# Closing time of a squeeze film under constant force

A rigid flat strip of length $L$ and width $W$ is pushed by a constant force $F$ toward a parallel fixed wall. The gap $h(t)$ between them is filled with a fluid of viscosity $\mu$ and starts at $h_0$. Then

$$\frac{1}{h^2}-\frac{1}{h_0^2}=\frac{2Ft}{\mu L W^3}. \tag{1}$$

The comments below take the steps behind (1) in order, then examine three of the premises: dropped inertia, constant density and sticking.

### Comment 1. What is assumed, and which way things point

The wall is the plane $z=0$ and the strip's lower face is $z=h(t)$. The width runs along $x$ from $-W/2$ to $W/2$. The closing speed is $v=-\dot h$, positive when the gap shrinks. The symbol $p$ means pressure above ambient.

The premises are:

- The strip stays rigid and parallel to the wall, so $h$ depends on time alone.
- The gap is narrow and the strip long, $h\ll W\ll L$. Fluid leaves across the two long edges, and flow through the short ends is left out.
- The fluid is Newtonian with constant $\mu$ and constant density, and it sticks to both surfaces.
- The inertia of fluid and strip is dropped.
- At the long edges $p=0$. Ambient pressure also acts on the strip's back, so it cancels from the force balance.
- $F$ is the sum of all forces on the strip other than those of the fluid, and it is constant.

### Comment 2. The flow rate is known before the pressure is

Take the fluid between the midplane $x=0$ and a position $x>0$. By symmetry nothing crosses $x=0$. The strip sweeps out the volume $vx$ per unit time and unit length, and at constant density this volume must leave through the section at $x$:

$$\int_0^h u\,dz = v x, \tag{2}$$

where $u$ is the velocity along $x$. The viscosity does not enter here. It sets the pressure needed to drive this flow.

### Comment 3. From flow rate to pressure

Without inertia, and with $p$ uniform across the narrow gap (Comment 4 examines this), the force balance along $x$ is $\mu\,\partial^2u/\partial z^2=dp/dx$. Two integrations with $u=0$ at $z=0$ and $z=h$ give

$$u=-\frac{1}{2\mu}\frac{dp}{dx}\,z(h-z),\qquad \int_0^h u\,dz=-\frac{h^3}{12\mu}\frac{dp}{dx}.$$

One factor $h$ in $h^3$ comes from the height of the channel and two come from the parabolic profile. Equating this flow rate to (2) yields

$$\frac{dp}{dx}=-\frac{12\mu v x}{h^3}.$$

Integrating from the edge, where $p=0$,

$$p(x)=\frac{6\mu v}{h^3}\left(\frac{W^2}{4}-x^2\right). \tag{3}$$

The pressure is positive for a closing gap, so it opposes the motion.

### Comment 4. What "uniform across the gap" costs

Insert (3) into the velocity profile:

$$u=\frac{6vxz(h-z)}{h^3}.$$

Constant density requires $\partial w/\partial z=-\partial u/\partial x$ for the velocity $w$ along $z$. With $w=0$ at the wall,

$$w=-v\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right),$$

which equals $-v$ at $z=h$, as it must. These two velocities satisfy the full inertialess equations, with all second derivatives kept, if the pressure is

$$p(x,z)=\frac{6\mu v}{h^3}\left[\frac{W^2}{4}-x^2-z(h-z)\right].$$

The extra term vanishes on the strip's face, so the pressure there is still (3). The viscous normal stress $2\mu\,\partial w/\partial z$ also vanishes there, because $\partial w/\partial z$ is zero at $z=h$.

The price appears at the edges. At $x=\pm W/2$ the pressure is zero at the two surfaces but differs from zero between them, by at most $3\mu v/(2h)$ at mid-gap. The central pressure from (3) is $3\mu vW^2/(2h^3)$. The mismatch with the edge condition, relative to the central pressure, is therefore $(h/W)^2$, which the premise $h\ll W$ makes small.

### Comment 5. Where $W^3$ comes from

The upward force of the film is

$$L\int_{-W/2}^{W/2}p\,dx=\frac{6\mu vL}{h^3}\left(\frac{W^3}{4}-\frac{W^3}{12}\right)=\frac{\mu L W^3}{h^3}\,v.$$

Two powers of $W$ belong to the pressure level and the third to the area it acts on. Write $K=\mu LW^3$. With the strip's inertia dropped, the film force balances $F$:

$$\frac{K}{h^3}v=F,\qquad \dot h=-\frac{F h^3}{K}. \tag{4}$$

Replacing $v$ in (3) by $Fh^3/K$ gives

$$p(x)=\frac{6F}{LW^3}\left(\frac{W^2}{4}-x^2\right).$$

The gap has dropped out. Under constant force the pressure profile stands still while the strip moves, a fact used again in Comment 8.

### Comment 6. The time integral, and why contact takes forever

Since $d(h^{-2})/dt=-2\dot h/h^3$, equation (4) says that $1/h^2$ grows at the constant rate $2F/K$. Integrating from $h=h_0$ at $t=0$ gives (1). Solved for the gap,

$$h(t)=\frac{h_0}{\sqrt{1+2Fh_0^2t/K}}.$$

This is positive at every finite $t$, so the continuum film never lets the surfaces touch. The time to go from $h$ to $h/2$ is

$$\frac{K}{2F}\left(\frac{4}{h^2}-\frac{1}{h^2}\right)=\frac{3K}{2Fh^2},$$

and each further halving takes four times as long as the one before. A closing time therefore needs a stated final gap.

The work done by $F$ down to contact would be $Fh_0$, which is finite. The impulse is what diverges: $Ft=\int_h^{h_0}K\,dh'/h'^3$ grows without bound as $h\to0$.

### Comment 7. How much the dropped inertia can change

Give the strip a mass $m$, release it from rest, and keep the film force of Comment 5:

$$m\dot v=F-\frac{K}{h^3}v.$$

The last term is the time derivative of $-K/(2h^2)$, so the equation integrates at once:

$$t=\frac{K}{2F}\left(\frac{1}{h^2}-\frac{1}{h_0^2}\right)+\frac{mv}{F}. \tag{5}$$

The speed $v$ cannot turn negative, because at $v=0$ the acceleration is $F/m>0$. Inertia therefore delays the arrival at a given gap, by $mv/F$. The film removes energy, so $mv^2/2\le F(h_0-h)$, and the delay obeys

$$\frac{mv}{F}\le\sqrt{\frac{2m(h_0-h)}{F}}. \tag{6}$$

The right side is the time the strip would need with no film at all. Equation (5) also shows that mass does not rescue contact: the first term still diverges as $h\to0$.

For the fluid, with density $\rho$, compare terms in the momentum equation. The velocity scales as $u\sim xv/h$. The convective term is then of order $\rho xv^2/h^2$ and the viscous term of order $\mu xv/h^3$. By (4), $u$ scales as $h^2$ in time, so $\rho\,\partial u/\partial t$ has the same order as the convective term. The ratio of inertial to viscous terms is of order $\rho vh/\mu$. Since $v\propto h^3$, it falls as $h^4$ and is largest at the start.

### Comment 8. Using a constant density for a gas

Let the fluid be an isothermal ideal gas, with density proportional to the absolute pressure $P$, and let $P_a$ be the ambient pressure. Mass balance replaces (2):

$$\frac{\partial(Ph)}{\partial t}=\frac{h^3}{12\mu}\frac{\partial}{\partial x}\left(P\frac{\partial P}{\partial x}\right).$$

Comment 5 suggests a profile that stands still. Setting $P=P(x)$ and dividing by $Ph^3/(12\mu)$ gives

$$\frac{12\mu\dot h}{h^3}=\frac{1}{P}\frac{d}{dx}\left(P\frac{dP}{dx}\right).$$

The left side depends on $t$ and the right side on $x$, so both are constant. For a film that has this profile from the start, $1/h^2$ still grows linearly in time. Compressibility changes the coefficient.

To find the change, put $P=P_a(1+q)$, $s=2x/W$ and $\kappa=3\mu W^2v/(h^3P_a)$. With primes for $d/ds$,

$$\big[(1+q)q'\big]'=-\kappa(1+q),\qquad q(\pm1)=0.$$

At first order $q_1''=-\kappa$, so $q_1=\kappa(1-s^2)/2$. At second order $q_2''=-\kappa q_1-(q_1q_1')'=-\kappa^2s^2$, so $q_2=\kappa^2(1-s^4)/12$. The mean of $q$ over the width must equal the load ratio $f=F/(LWP_a)$:

$$f=\frac{\kappa}{3}+\frac{\kappa^2}{15}+O(\kappa^3),\qquad \kappa=3f\left(1-\frac{3f}{5}\right)+O(f^3).$$

The constant-density result is $\kappa=3f$. The gas film thus closes more slowly, and to first order in $f$ the time in (1) is multiplied by $1+3f/5$.

### Comment 9. Letting the fluid slip

Replace the sticking condition by slip with a constant length $\ell$ on both surfaces: $u=\ell\,\partial u/\partial z$ at $z=0$ and $u=-\ell\,\partial u/\partial z$ at $z=h$. The pressure is again taken as uniform across the gap. The profile becomes

$$u=-\frac{1}{2\mu}\frac{dp}{dx}\big[z(h-z)+\ell h\big],$$

and the flow rate changes by the replacement $h^3\to h^3+6\ell h^2$. This factor does not depend on $x$, so it passes unchanged through Comments 3 and 5. With $b=6\ell$,

$$F=\frac{K}{h^2(h+b)}v,\qquad t=\frac{K}{F}\int_h^{h_0}\frac{dh'}{h'^2(h'+b)}.$$

The partial fractions

$$\frac{1}{h'^2(h'+b)}=\frac{1}{bh'^2}-\frac{1}{b^2h'}+\frac{1}{b^2(h'+b)}$$

then give

$$t=\frac{K}{F}\left[\frac1b\left(\frac1h-\frac1{h_0}\right)-\frac{1}{b^2}\ln\frac{h_0(h+b)}{h(h_0+b)}\right]. \tag{7}$$

Slip shortens the closing time, since the integrand is smaller than $1/h'^3$. It does not make contact possible in finite time: the integrand is at least $1/[(h_0+b)h'^2]$, whose integral diverges as $h\to0$.

The bound (6) survives as well. Its derivation used the fact that the film removes energy, and the impulse balance again gives a delay $mv/F$.

### Comment 10. A relay beam closing in air

A model silicon relay beam closes from $h_0$ = 2 μm to $h$ = 50 nm. The assumed parameters are a length $L$ = 400 μm, a width $W$ = 40 μm, a constant force $F$ = 5 × 10⁻⁶ N, a beam mass $m$ = 8 × 10⁻¹¹ kg, and an air film with viscosity $\mu$ = 1.8 × 10⁻⁵ Pa s, density $\rho$ = 1.2 kg/m³ and ambient pressure $P_a$ = 100 kPa. The times below belong to this model.

The drag constant is $K=\mu LW^3$ = 4.61 × 10⁻²² N s m². Equation (1), with sticking at both surfaces, gives

$$t=\frac{K}{2F}\left(\frac1{h^2}-\frac1{h_0^2}\right),$$

which is 18.4 ms. The last halving of the gap, from $2h$ to $h$, takes 13.8 ms of this.

The premises on inertia, density and sticking can now be checked with the formulas above:

- **Beam inertia.** By (6) the delay is at most 7.90 μs, below one hundredth of the closing time.
- **Film inertia.** At the start $v$ = 0.0868 m/s and $\rho vh_0/\mu$ = 0.0116.
- **Compressibility.** The load ratio is $f$ = 0.00313, so the first-order correction $3f/5$ lengthens the time by 0.19 percent.
- **Slip.** With an assumed slip length $\ell$ = 70 nm, held constant at every gap, (7) gives 3.21 ms, less than a fifth of the sticking value.

In this model the surface condition changes the closing time far more than beam inertia or compressibility does. At the final gap $b=6\ell$ exceeds $h$, and by Comment 9 slip divides the film's resistance there by $1+b/h$ = 9.40.

With slip the beam reaches each final gap sooner than with sticking, and the ratio of the two times grows as that gap is made smaller. The plot shows both closing times, from (1) and (7), against the final gap $h$, with the start at $h_0$ = 2 μm, the slip length $\ell$ = 70 nm, and the force, beam dimensions and viscosity held at the values above. The vertical line marks the relay's final gap of 50 nm.

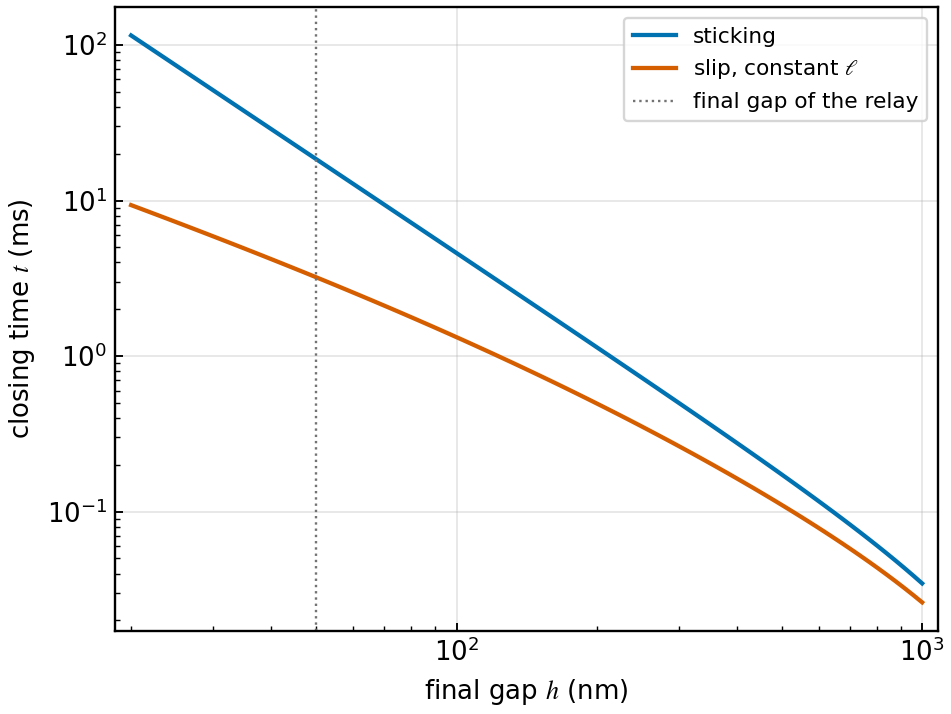

